# Gaussian pump–probe average of a layered surface response

**Lecturer:** A modulated pump heats the surface of a layered solid, and a coaxial probe reads the temperature there. Both beams are Gaussian, with $1/e^2$ intensity radii $w_0$ for the pump and $w_1$ for the probe. The complex amplitude of the measured temperature is

$$\Theta=\frac{A}{2\pi}\int_0^\infty p\,G(p,\omega)\,e^{-p^2(w_0^2+w_1^2)/8}\,dp .$$

**Student:** A factor $2\pi$ and a factor 8 depend on conventions. Which ones are these?

**Lecturer:** The oscillating part of the absorbed power is $\mathrm{Re}[A e^{i\omega t}]$, with $A$ real and positive and $\omega>0$. Every other oscillating quantity is likewise the real part of a complex amplitude times $e^{i\omega t}$. The lateral position is $\mathbf r=(x,y)$, and the transform of a function $F(\mathbf r)$ is

$$\hat F(\mathbf p)=\int F(\mathbf r)\,e^{-i\mathbf p\cdot\mathbf r}\,d^2r,\qquad F(\mathbf r)=\frac{1}{(2\pi)^2}\int \hat F(\mathbf p)\,e^{i\mathbf p\cdot\mathbf r}\,d^2p .$$

So $p=|\mathbf p|$ is an angular wavenumber, in radians per metre. The response $G$ is the transformed surface temperature divided by the transformed absorbed flux. Its unit is the square-metre kelvin per watt.

**Student:** And the beams?

**Lecturer:** Each has a profile of unit area integral,

$$s_j(\mathbf r)=\frac{2}{\pi w_j^2}\,e^{-2r^2/w_j^2},\qquad j=0,1 .$$

At $r=w_j$ the profile has fallen to $e^{-2}$ of its peak. The absorbed flux is $A\,s_0(\mathbf r)$. The measured temperature is the surface temperature $\theta(\mathbf r)$ weighted by the probe:

$$\Theta=\int s_1(\mathbf r)\,\theta(\mathbf r)\,d^2r .$$

**Student:** Suppose my beam profiler reports $1/e$ radii $a_j$ instead.

**Lecturer:** Then $e^{-r^2/a_j^2}=e^{-2r^2/w_j^2}$, which gives $w_j^2=2a_j^2$. The exponent in the result becomes $-p^2(a_0^2+a_1^2)/4$.

## The layered response

**Student:** Before you average $G$, show me that a coated wafer has one.

**Lecturer:** Take a metal film of thickness $d$ on a thick substrate. Let $z$ point into the solid, with the heated surface at $z=0$. Each layer has a constant isotropic conductivity $\kappa$ and volumetric heat capacity $C$. A temperature $\vartheta(z)e^{i\mathbf p\cdot\mathbf r}e^{i\omega t}$ obeys the heat equation if

$$\vartheta''=q^2\vartheta,\qquad q^2=p^2+\frac{i\omega C}{\kappa},\qquad \mathrm{Re}\,q>0 .$$

In the substrate the decaying solution is $e^{-q_s z}$. Its downward flux $-\kappa_s\vartheta'$ equals $\kappa_s q_s\vartheta$, so temperature over flux is $1/(\kappa_s q_s)$.

**Student:** The film doesn't touch the substrate perfectly.

**Lecturer:** Give the interface a conductance $h$ per area. The flux is continuous and the temperature drops by flux over $h$. Seen from the bottom of the film, temperature over flux is therefore

$$Z=\frac1h+\frac{1}{\kappa_s q_s}.$$

In the film, with $\gamma=\kappa_f q_f$, the profile that meets this condition is, up to a constant factor,

$$\vartheta(z)=\gamma Z\cosh q_f(d-z)+\sinh q_f(d-z).$$

At $z=d$ the temperature is $\gamma Z$ and the flux is $\gamma$, so their ratio is $Z$ as required. At $z=0$ the ratio is

$$G(p,\omega)=\frac{\gamma Z+\tanh q_f d}{\gamma\,(1+\gamma Z\tanh q_f d)} .$$

**Student:** Could that denominator vanish for some $p$? Your integral would then be in trouble.

**Lecturer:** The heat equation forbids it. Write the depth equation as $(\kappa\vartheta')'=(\kappa p^2+i\omega C)\vartheta$, multiply by $\vartheta^*$ and integrate by parts over both layers. With surface flux $\Phi_0$ and interface flux $\Phi_d$ this yields

$$\vartheta^*(0)\,\Phi_0=\int_0^\infty\left[\kappa|\vartheta'|^2+(\kappa p^2+i\omega C)|\vartheta|^2\right]dz+\frac{|\Phi_d|^2}{h}.$$

If $\Phi_0$ were zero, the right side would be zero, and so would $\vartheta$ everywhere. Hence a nonzero profile has a nonzero surface flux, and $G$ is finite. Setting $\Phi_0=1$ makes the left side $G^*$. So $\mathrm{Re}\,G>0$ and $\mathrm{Im}\,G<0$: the temperature lags the power by less than a quarter period.

**Student:** And for large $p$?

**Lecturer:** There $\tanh q_f d\to1$ and $G\to 1/(\kappa_f p)$, which tends to zero. A continuous function on $p\ge0$ that tends to zero is bounded. So $G$ is bounded at fixed $\omega>0$, and the Gaussian makes the integral converge.

## First derivation: plane waves

**Student:** Now the average. Start from the pump.

**Lecturer:** I need the transform of $s_j$. The Gaussian factorises into $n(x)\,n(y)$ with

$$n(x)=\sqrt{\frac2\pi}\,\frac1{w}\,e^{-2x^2/w^2}.$$

Since $n$ is even, its transform is $I(k)=\int_{-\infty}^{\infty} n(x)\cos kx\,dx$. Differentiate with respect to $k$ and use $x\,n=-(w^2/4)\,n'$:

$$I'(k)=-\int x\,n\sin kx\,dx=\frac{w^2}{4}\int n'\sin kx\,dx=-\frac{w^2k}{4}\,I(k).$$

The last step is an integration by parts. With $I(0)=1$ the solution is $I(k)=e^{-k^2w^2/8}$. Multiplying the $x$ and $y$ factors gives

$$\hat s_j(\mathbf p)=e^{-p^2w_j^2/8}.$$

**Student:** So the 8 is there before any averaging.

**Lecturer:** Yes. It belongs to the $1/e^2$ radius and the angular wavenumber. The transformed flux is $A e^{-p^2w_0^2/8}$. Each plane wave is multiplied by its own $G$, so the surface temperature is

$$\theta(\mathbf r)=\frac{A}{(2\pi)^2}\int G(p,\omega)\,e^{-p^2w_0^2/8}\,e^{i\mathbf p\cdot\mathbf r}\,d^2p .$$

**Student:** Then you multiply by the probe and integrate over the surface. May you do that integral first?

**Lecturer:** Yes, because $G$ is bounded and both Gaussians are integrable, so the double integral converges absolutely. The surface integral is

$$\int s_1(\mathbf r)\,e^{i\mathbf p\cdot\mathbf r}\,d^2r=\hat s_1(-\mathbf p)=e^{-p^2w_1^2/8}.$$

Therefore

$$\Theta=\frac{A}{(2\pi)^2}\int G(p,\omega)\,e^{-p^2(w_0^2+w_1^2)/8}\,d^2p .$$

The integrand depends on the length of $\mathbf p$ alone. In polar coordinates $d^2p=p\,dp\,d\varphi$, and the angle contributes $2\pi$. One factor $2\pi$ in the denominator cancels, and the stated result remains.

**Student:** Where did you use that the beams are coaxial?

**Lecturer:** In the transform of the probe. A probe centred at $\mathbf c$ would carry an extra factor $e^{i\mathbf p\cdot\mathbf c}$. Coaxial beams have $\mathbf c=0$, which makes that factor one.

## Second derivation: distances between heated and probed points

**Student:** I don't trust a result that lives entirely in wavenumber space. Heat flows between points.

**Lecturer:** Then begin with points. Let unit power amplitude enter at one surface point, and let $g(\rho)$ be the temperature amplitude at lateral distance $\rho$. By superposition,

$$\Theta=A\iint s_1(\mathbf r_1)\,g(|\mathbf r_1-\mathbf r_0|)\,s_0(\mathbf r_0)\,d^2r_0\,d^2r_1 .$$

The response depends on the separation $\boldsymbol\rho=\mathbf r_1-\mathbf r_0$. So I collect all pairs of points with the same separation.

**Student:** How many pairs are there at a given separation?

**Lecturer:** Their density is a product of an $x$ factor and a $y$ factor. Let $s$ be the $x$ component of the separation, and let $W^2=w_0^2+w_1^2$. The $x$ factor is

$$N(s)=\frac{2}{\pi w_0w_1}\int_{-\infty}^{\infty}\exp\left[-\frac{2x^2}{w_0^2}-\frac{2(x+s)^2}{w_1^2}\right]dx .$$

Complete the square:

$$\frac{2x^2}{w_0^2}+\frac{2(x+s)^2}{w_1^2}=\frac{2W^2}{w_0^2w_1^2}\left(x+\frac{s\,w_0^2}{W^2}\right)^2+\frac{2s^2}{W^2}.$$

The integral of the shifted Gaussian is $\sqrt{\pi/2}\;w_0w_1/W$, so

$$N(s)=\sqrt{\frac2\pi}\,\frac1W\,e^{-2s^2/W^2}.$$

The $y$ factor has the same form. Their product depends on the distance $\rho$, and a ring of radius $\rho$ has area $2\pi\rho\,d\rho$. Hence

$$\Theta=A\int_0^\infty g(\rho)\,\frac{2}{\pi W^2}\,e^{-2\rho^2/W^2}\,2\pi\rho\,d\rho .$$

**Student:** That is already an answer. Two blurred spots act like a point probe inside one wider spot.

**Lecturer:** Its squared radius is $w_0^2+w_1^2$. But the layered calculation supplies $G$ rather than $g$, so I still have to connect them. A point source of unit power has transform 1. Its surface temperature $g$ therefore has transform $G$:

$$G(p,\omega)=2\pi\int_0^\infty \rho\,g(\rho)\,J_0(p\rho)\,d\rho .$$

The Bessel function comes from the angle, because $J_0(u)$ is the average of $e^{-iu\cos\varphi}$ over $\varphi$.

**Student:** Are you now going to quote the plane-wave result?

**Lecturer:** No. I expand the wider Gaussian in Bessel functions, using the series

$$J_0(p\rho)=\sum_{m=0}^{\infty}\frac{(-1)^m}{(m!)^2}\left(\frac{p\rho}{2}\right)^{2m}.$$

For $b>0$, the substitution $v=bp^2$ gives

$$\int_0^\infty p^{2m+1}e^{-bp^2}\,dp=\frac{m!}{2b^{m+1}} .$$

Summing term by term,

$$\int_0^\infty p\,e^{-bp^2}J_0(p\rho)\,dp=\frac1{2b}\sum_{m=0}^\infty\frac{1}{m!}\left(-\frac{\rho^2}{4b}\right)^m=\frac{1}{2b}\,e^{-\rho^2/(4b)} .$$

**Student:** You swapped a sum and an integral.

**Lecturer:** With absolute values the same sum gives $e^{+\rho^2/(4b)}/(2b)$. That is finite, so the swap is allowed. Now set $b=W^2/8$ and divide by $2\pi$:

$$\frac{2}{\pi W^2}\,e^{-2\rho^2/W^2}=\frac1{2\pi}\int_0^\infty p\,e^{-p^2W^2/8}J_0(p\rho)\,dp .$$

Insert this into the distance integral and do the $\rho$ integral first:

$$\Theta=\frac{A}{2\pi}\int_0^\infty p\,e^{-p^2W^2/8}\left[2\pi\int_0^\infty\rho\,g(\rho)J_0(p\rho)\,d\rho\right]dp .$$

The bracket is $G(p,\omega)$, and the result follows again.

**Student:** That second exchange needs a reason too.

**Lecturer:** It is enough that $\int_0^\infty\rho\,|g(\rho)|\,d\rho$ is finite. Since $|J_0|\le1$, the double integral then converges absolutely.

## What each route assumes

**Student:** Which premises do the routes share?

**Lecturer:** There are five:

- The temperature responds linearly to the absorbed power, and the properties of the solid don't change in time.
- The stack looks the same from every lateral position and has no preferred lateral direction.
- The pump is absorbed at the surface, and its modulation is harmonic at $\omega$.
- The beams are coaxial circular Gaussians with the stated radii.
- The signal is proportional to the probe-weighted surface temperature.

**Student:** And separately?

**Lecturer:** The plane-wave route assumes that $G$ is bounded. For the film on a substrate we proved this from the heat equation. The route never needs the point response. It uses lateral isotropy at the last step alone. If $G$ depended on the direction of $\mathbf p$, the two-dimensional integral would still stand, but the angle would no longer give a bare $2\pi$.

The distance route assumes a point response $g$ for which $\int\rho|g|\,d\rho$ is finite. It doesn't ask which equation produced $g$. Isotropy enters at its first step, where $g$ is written as a function of distance.

**Student:** Give me a case where I can compare the routes by hand.

**Lecturer:** Take a bare half-space in the steady limit $\omega\to0$. There $G=1/(\kappa p)$ and $g=1/(2\pi\kappa\rho)$.

**Student:** But then $\rho\,g$ is constant, and your integrability condition fails!

**Lecturer:** It does, so the exchange isn't covered by that argument. But each formula converges by itself, because each contains a Gaussian. The wavenumber formula gives

$$\frac{A}{2\pi\kappa}\int_0^\infty e^{-p^2W^2/8}\,dp=\frac{A}{\sqrt{2\pi}\,\kappa W},$$

and the distance formula gives

$$\frac{A}{\kappa}\,\frac{2}{\pi W^2}\int_0^\infty e^{-2\rho^2/W^2}\,d\rho=\frac{A}{\sqrt{2\pi}\,\kappa W}.$$

They agree.

## Aluminium-coated silicon

**Student:** My spots both have a $1/e^2$ radius of 10 µm, and I modulate at 10 MHz. Isn't the heat flow one-dimensional then?

**Lecturer:** Let's compare. Put $\ell=W/\sqrt8$ and $u=p\ell$. The result becomes

$$\Theta=A\,\frac{2}{\pi W^2}\int_0^\infty 2u\,e^{-u^2}\,G(u/\ell,\omega)\,du .$$

The weight $2u\,e^{-u^2}$ integrates to one. So $\Theta$ is an effective flux, the factor before the integral, times a weighted mean of $G$. The one-dimensional estimate replaces that mean by $G(0,\omega)$:

$$\Theta_1=A\,\frac{2}{\pi W^2}\,G(0,\omega).$$

**Student:** So the spot sizes matter even in one dimension.

**Lecturer:** They set the flux. For the numbers, take an absorbed amplitude of 10 mW and a film 80 nm thick. The silicon conductivity is 130 W/(m K), a compiled value from the Ioffe Institute. The remaining parameters are assumed, so the temperatures below belong to this model:

| Assumed parameter | Value |
|---|---|
| substrate heat capacity | 1.6 × 10⁶ J/(m³ K) |
| film conductivity | 200 W/(m K) |
| film heat capacity | 2.4 × 10⁶ J/(m³ K) |
| interface conductance | 10⁸ W/(m² K) |

The combined radius is $W=$ 14.1 µm. I add a second frequency, 100 kHz, to show what lateral spreading does. Phases are relative to the absorbed power. Since $\mathrm{Re}\,G>0$, they are the arctangent of imaginary over real part.

| Quantity | 10 MHz | 100 kHz |
|---|---|---|
| amplitude of $\Theta$ | 0.514 K | 1.81 K |
| phase of $\Theta$ | −29.9° | −13.9° |
| amplitude of $\Theta_1$ | 0.516 K | 3.00 K |
| phase of $\Theta_1$ | −30.7° | −41.1° |

**Student:** How do I read the two frequencies against each other?

**Lecturer:** Divide the full amplitude by the one-dimensional one. The ratio is 0.9971 at 10 MHz and 0.6032 at 100 kHz. It is smaller at the lower frequency, so there the one-dimensional estimate overstates the temperature by more.

At 10 MHz the magnitude of $G$ stays close to its value at $p=0$ across the whole weight $2u\,e^{-u^2}$, whereas at 100 kHz it falls steeply where the weight is large. The curves show $|G(u/\ell,\omega)|/|G(0,\omega)|$ and the weight against $u=p\ell$, with both spot radii held at 10 µm, the film at 80 nm and the material parameters as above.

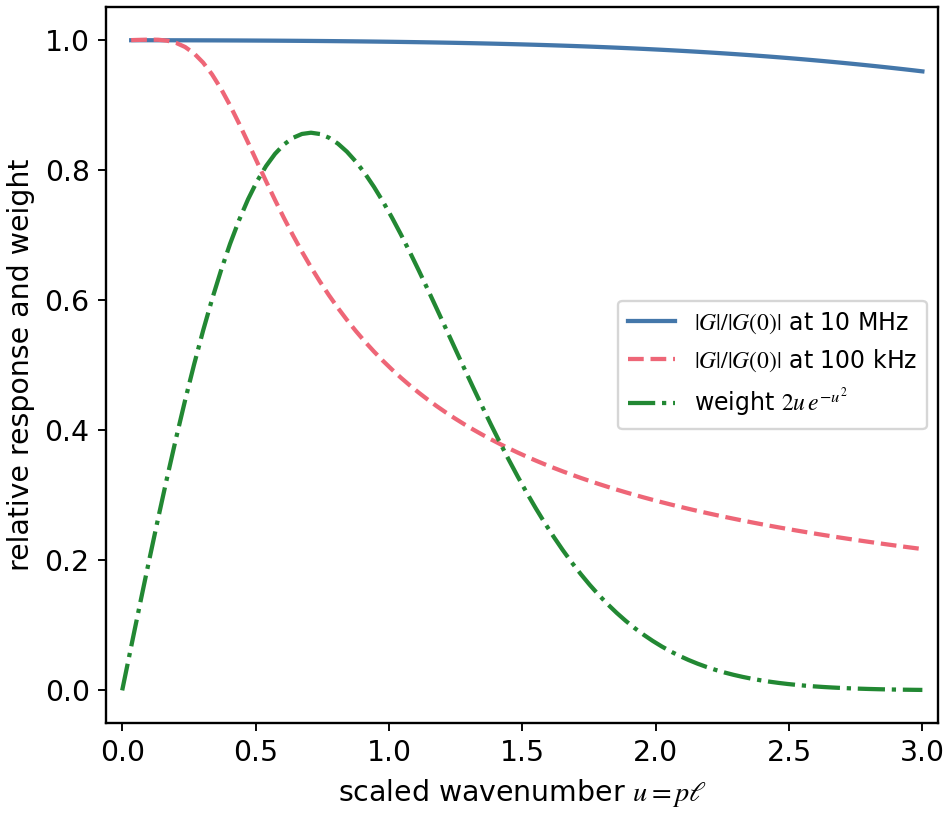

**Student:** And if I compare the phases instead of the amplitudes?

**Lecturer:** The effective flux is real and positive, so it drops out of the phase. The spot radii then act through the weighted mean of $G$. Replacing that mean by $G(0,\omega)$ shifts the model phase at 10 MHz by −0.854°. That shift is the phase error of the one-dimensional estimate at these parameters.